Why does the intensity at the tip of a clear wedge not depend on focus?

Take a dry ArF projection system with wavelength 193 nm and NA = 0.93, illuminated coherently along the axis. The mask is opaque apart from a clear 60° wedge. The claim I want to understand is that the image intensity at the geometric tip is 1/36 of the open-field intensity, in focus and at 80 nm defocus alike, and that a straight edge similarly gives 1/4 and a right-angle corner 1/16.

Defocus shifts the phase of every oblique plane wave relative to the axial one, so how can their sum stay fixed? Is there an example with few enough waves to add by hand, and what conditions does the general rule need?

Answer

At the tip, the oblique waves that share a defocus phase cancel among themselves. What remains is the axial wave, whose amplitude is 1/6 of the open field. Seven plane waves are enough to show this in closed form, and a rotation argument then extends it to the isolated wedge.

1. Premises

The field is a scalar with time dependence exp(−iωt). The mask is thin, with transmission t = 1 where it is clear and t = 0 where it is opaque, and it is lit by one plane wave along the axis. Mask coordinates r = (x, y) are scaled to the image side, where the refractive index is 1. The imaging is linear and shift invariant, so the lens multiplies each transverse wave vector q by a pupil function P(q):

U(r) = ∫ P(q) T(q) exp(iq·r) d²q/(2π)²,  T(q) = ∫ t(r) exp(−iq·r) d²r.  (1)

Write k = 2π/λ and K = k·NA. In a plane a distance z beyond best focus, an aberration-free pupil of uniform transmission is

P(q) = exp[iφ(q)],  φ(q) = z[√(k² − q²) − k]  (2)

for |q| ≤ K, and P = 0 outside. The phase of the axial wave has been divided out, so P(0) = 1. A fully clear mask then gives U = 1, and I = |U|² is the intensity in units of the open field.

For a periodic mask, (1) becomes a sum over reciprocal lattice vectors G of the terms c(G) P(G) exp(iG·r). Here c(G) is the average of t exp(−iG·r) over one cell.

2. A mask that sends seven waves through the lens

A set of waves that goes into itself under a 60° rotation, and that contains the axial wave and at least one oblique wave, has at least seven members. The following mask reaches that minimum.

Tile the plane with regular hexagons of side a. Cut each into six equilateral triangles and make one of them clear, the same one in every hexagon. Put the centre O of one hexagon at the origin, with its clear triangle at the vertices

(0, 0),  (√3a/2, a/2),  (√3a/2, −a/2).

Inside this hexagon the mask is a 60° wedge with its tip at O and its bisector along +x. The lattice period is p = √3a, and the centroid of the triangle is r₀ = (p/3, 0).

The six shortest nonzero reciprocal lattice vectors Gⱼ have length g = 4π/(3a) and point at the angles θⱼ = π/6 + jπ/3 from the x axis, with j = 0, …, 5. The next ring has radius √3g. The pupil passes the zero order and the first ring, and nothing else, when g < K < √3g, that is, when

2λ/(3·NA) < a < 2λ/(√3·NA).

For your lens this means 138 nm < a < 240 nm. I take an assumed side a = 160 nm for the model. The period is then 277 nm, and the six oblique waves travel at an angle to the axis whose sine is g/k = 0.804.

3. The seven amplitudes

The zero order is the clear fraction of the area, c(0) = 1/6.

Each Gⱼ is parallel to one side of the triangle. Let u be the coordinate along Gⱼ, measured from the centroid. The width of the triangle at right angles to this direction is a tent function of u, which peaks at u = 0 and vanishes at u = ±a/2. The average of exp(−igu) over the triangle is therefore

(4/a) ∫ (1 − 2u/a) cos(gu) du = [sin(ga/4)/(ga/4)]² = 27/(4π²),

where the integral runs from 0 to a/2 and the last step uses ga/4 = π/3. Multiplying by the area fraction and restoring the position of the centroid gives

c(Gⱼ) = b exp(−iGⱼ·r₀),  b = 9/(8π²) = 0.114.

For j = 0, …, 5 the phases Gⱼ·r₀ are

2π/3, 0, −2π/3, −2π/3, 0, 2π/3.

So the six coefficients are b times the three cube roots of unity, each taken twice. The cube roots of unity add to zero, and hence so do the six coefficients.

4. The image in closed form

All six oblique waves have the same |q| = g, so by (2) they share one defocus phase, φ = φ(g). Adding them in opposite pairs gives

U(x, y) = 1/6 + b S(x, y) exp(iφ),  (3)

S(x, y) = 2 cos(gy) + 4 cos(gy/2) cos(2πx/p − 2π/3).

Since S is real, the intensity is

I(x, y) = 1/36 + (b/3) S cos φ + b²S².  (4)

Focus enters through the product S cos φ, so the intensity is independent of focus at the points where S vanishes. At the tip,

S(0, 0) = 2 + 4 cos(2π/3) = 0,

and I = 1/36 for every z. The numerical aperture has dropped out as well, since its role was to select the seven waves. The other two vertices, (p/2, ±a/2), have S = −1 + 1 = 0 and share the value 1/36.

For comparison, S = 4 at the midpoint (p/2, 0) of a side and S = 6 at the centroid. Equation (4) gives these values for the model at best focus, at your defocus and at twice your defocus:

z (nm)    φ (rad)    I at tip    I at side midpoint    I at centroid
0         0          0.02778     0.388                 0.723
80        −1.06      0.02778     0.310                 0.608
160       −2.11      0.02778     0.157                 0.378

The slope at the tip does depend on focus. Along the bisector, ∂S/∂x = 4π/a at O, so (4) gives

∂I/∂x = [3/(2πa)] cos φ  at the tip.  (5)

Equation (4) is plotted along the bisector y = 0, with the clear wedge at x > 0, for a = 160 nm at best focus and at z = 80 nm and 160 nm. All three curves pass through 1/36 at the tip, while their slope there follows cos φ, as in (5), and has changed sign at the largest defocus. They meet again at x = −p/3 = −92.4 nm, where S also vanishes.

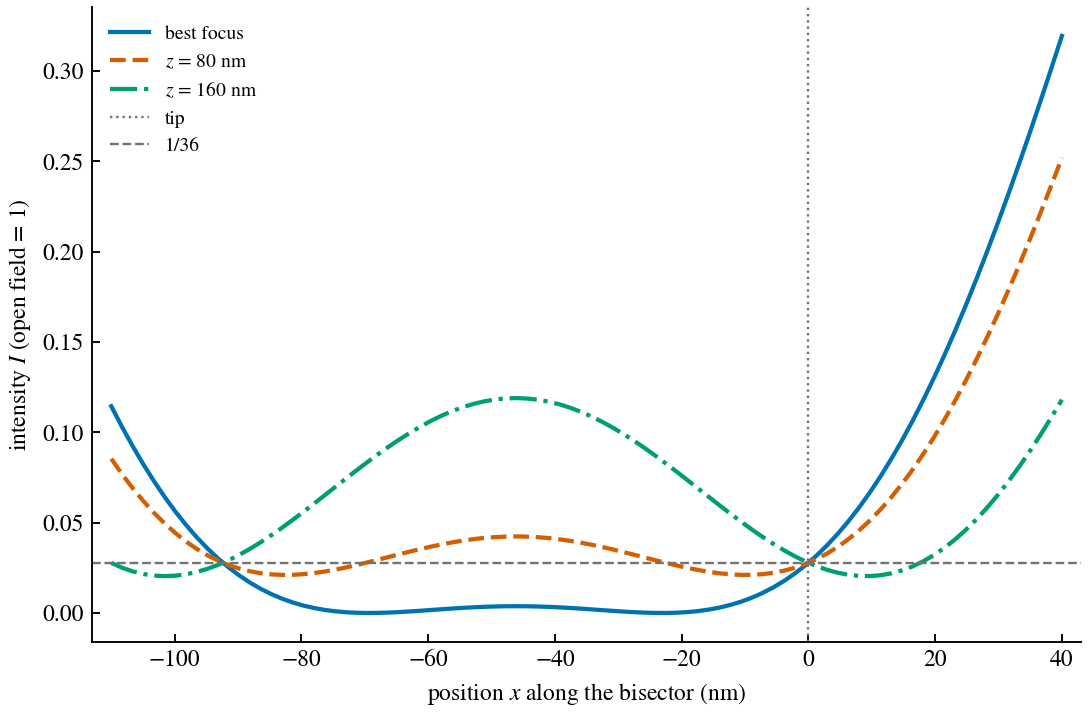

5. The general statement

Let m be a whole number, and suppose that

(a) the pupil is unchanged by a rotation through 2π/m, and P(0) ≠ 0;

(b) the m copies of the mask, rotated about O by multiples of 2π/m, cover the plane without gaps or overlaps, so that their transmissions add to 1.

By (1), the amplitude at O is the integral of P·T. Rotating the mask rotates T, and by (a) a change of integration variable undoes the rotation. All m copies therefore give the same amplitude at O. By (b) and linearity, these m equal amplitudes add up to the open-field amplitude P(0). Hence

U(O) = P(0)/m,  I(O)/I(open field) = 1/m².  (6)

The pupil (2) depends on |q| alone, so it satisfies (a) for every m, every NA and every z. It still does so after adding spherical aberration or a radial variation of transmission that leaves P(0) ≠ 0, or after replacing k by its value in an immersion medium.

The triangle mask satisfies (b) with m = 6, because the rotations about O map the lattice of hexagons onto itself and carry the clear triangle through all six positions. Equation (6) holds for any radial P with P(0) ≠ 0, so we may change P on one ring of orders without changing U(O). It follows that the coefficients on each ring add to zero separately. The cube roots of unity in section 3 are this cancellation on the first ring.

To bring in more rings, enlarge the triangle to an assumed side of 300 nm. The rings g, √3g and 2g now pass, with six waves each. At z = 80 nm their phases are −0.252, −0.861 and −1.27 rad. Integrating over the triangle for the coefficients and adding the waves gives a tip intensity of 0.02778, as (6) requires.

6. The isolated wedge

An infinite wedge of angle 2π/m satisfies (b) directly. To make its Fourier integral converge, multiply the transmission by exp(−εr), with r the distance from the tip, and let ε → 0 at the end. The m copies now add to exp(−εr), whose transform is 2πε/(q² + ε²)^(3/2). For a radial pupil the rotation argument gives

U(O) = (1/m) ∫ P(q) εq/(q² + ε²)^(3/2) dq,  (7)

with q running from 0 to ∞. The weight multiplying P is positive and integrates to 1. The part of it beyond any fixed q₀ > 0 is ε/√(q₀² + ε²), which tends to zero. For a bounded pupil that is continuous at q = 0, the limit is therefore P(0)/m.

With m = 6 and z = 80 nm, equation (7) gives a tip intensity of 0.02551 for an assumed taper length 1/ε = 1000 nm, and 0.02775 for an assumed length of 100000 nm. The limit is 1/36 = 0.02778.

For the slope, write (1) as the convolution of the mask with

h(r) = (1/2π) ∫ P(q) J₀(qr) q dq,

where J₀, and J₁ below, are Bessel functions. A mask point r′ has polar coordinates r′ and θ′, with |θ′| < π/m in the wedge. The x derivative of J₀(q|r − r′|) at r = 0 is q J₁(qr′) cos θ′. The angular integral of cos θ′ is 2 sin(π/m), and the radial integral of J₁(qr′) exp(−εr′) r′ is q/(q² + ε²)^(3/2). Thus, at the tip,

∂U/∂x = [sin(π/m)/π] ∫ P(q) q³/(q² + ε²)^(3/2) dq.

The factor multiplying P lies between 0 and 1 and tends to 1 as ε → 0. With m = 6, U(O) = 1/6 and ∂I/∂x = 2 Re(U* ∂U/∂x), the result is

∂I/∂x = (1/6π) ∫ cos φ(q) dq,  q from 0 to K.  (8)

In focus this equals NA/(3λ). Equations (5), (6) and (8) give the comparison:

Seven-wave model: tip intensity 1/36; slope 0.00298 per nm in focus and 0.00147 per nm at z = 80 nm.

Isolated wedge: tip intensity 1/36; slope 0.00161 per nm in focus and 0.00132 per nm at z = 80 nm.

The two masks share the tip value, which symmetry fixes. Their slopes differ, and your defocus reduces the slope to 49% of its in-focus value in the model and to 82% for the isolated wedge.

7. Edges and right-angle corners

A straight edge is the wedge with m = 2 and a right-angle corner is the wedge with m = 4, so (6) gives 1/4 and 1/16. Both have few-wave versions. Choose a period d with λ/NA < d < √2·λ/NA, and let φ now stand for φ(2π/d).

A grating that is clear for 0 < x < d/2 has zero order 1/2 and first orders ∓i/π. Its three transmitted waves give

U = 1/2 + (2/π) exp(iφ) sin(2πx/d).

A square array that is clear where both 0 < x < d/2 and 0 < y < d/2 has coefficients that are products of those of two such gratings. Its five transmitted waves give

U = 1/4 + (1/π) exp(iφ) [sin(2πx/d) + sin(2πy/d)].

The sines vanish at the origin, leaving I = 1/4 and I = 1/16 for every z.

8. What the two conditions do

Condition (b) concerns the whole mask. The midpoint of a side of our triangle lies on a straight boundary, but the mask and its copy rotated by a half turn about that point cover no more than a third of the plane. Condition (b) fails there, and the table in section 4 shows an intensity that changes with focus.

To break condition (a) for m = 6, add an astigmatic phase α(q/g)² cos 2θ to the pupil of the seven-wave model, with θ the direction of q. The two orders along ±y have coefficient b and gain the phase −α. The other four have coefficients adding to −2b and gain the phase α/2. At the tip,

U = 1/6 + 2b exp(iφ) [exp(−iα) − exp(iα/2)],

I = 1/36 + (4b/3) sin(3α/4) sin(φ − α/4) + 16b² sin²(3α/4),

with φ = φ(g) again. For an assumed α = 0.1 rad, the model's tip intensity is 0.0387 at z = −80 nm, 0.0287 at z = 0 and 0.0189 at z = +80 nm. The six waves no longer cancel, so their common defocus phase shows in the intensity. This astigmatic pupil is still unchanged by a half turn, so an isolated straight edge keeps its value 1/4.

For your case, with a scalar field, a thin mask, axial coherent light and the round pupil (2), both conditions hold with m = 6. The tip of the 60° wedge has 1/36 of the open-field intensity, or 2.78%, at 80 nm defocus and in every other image plane.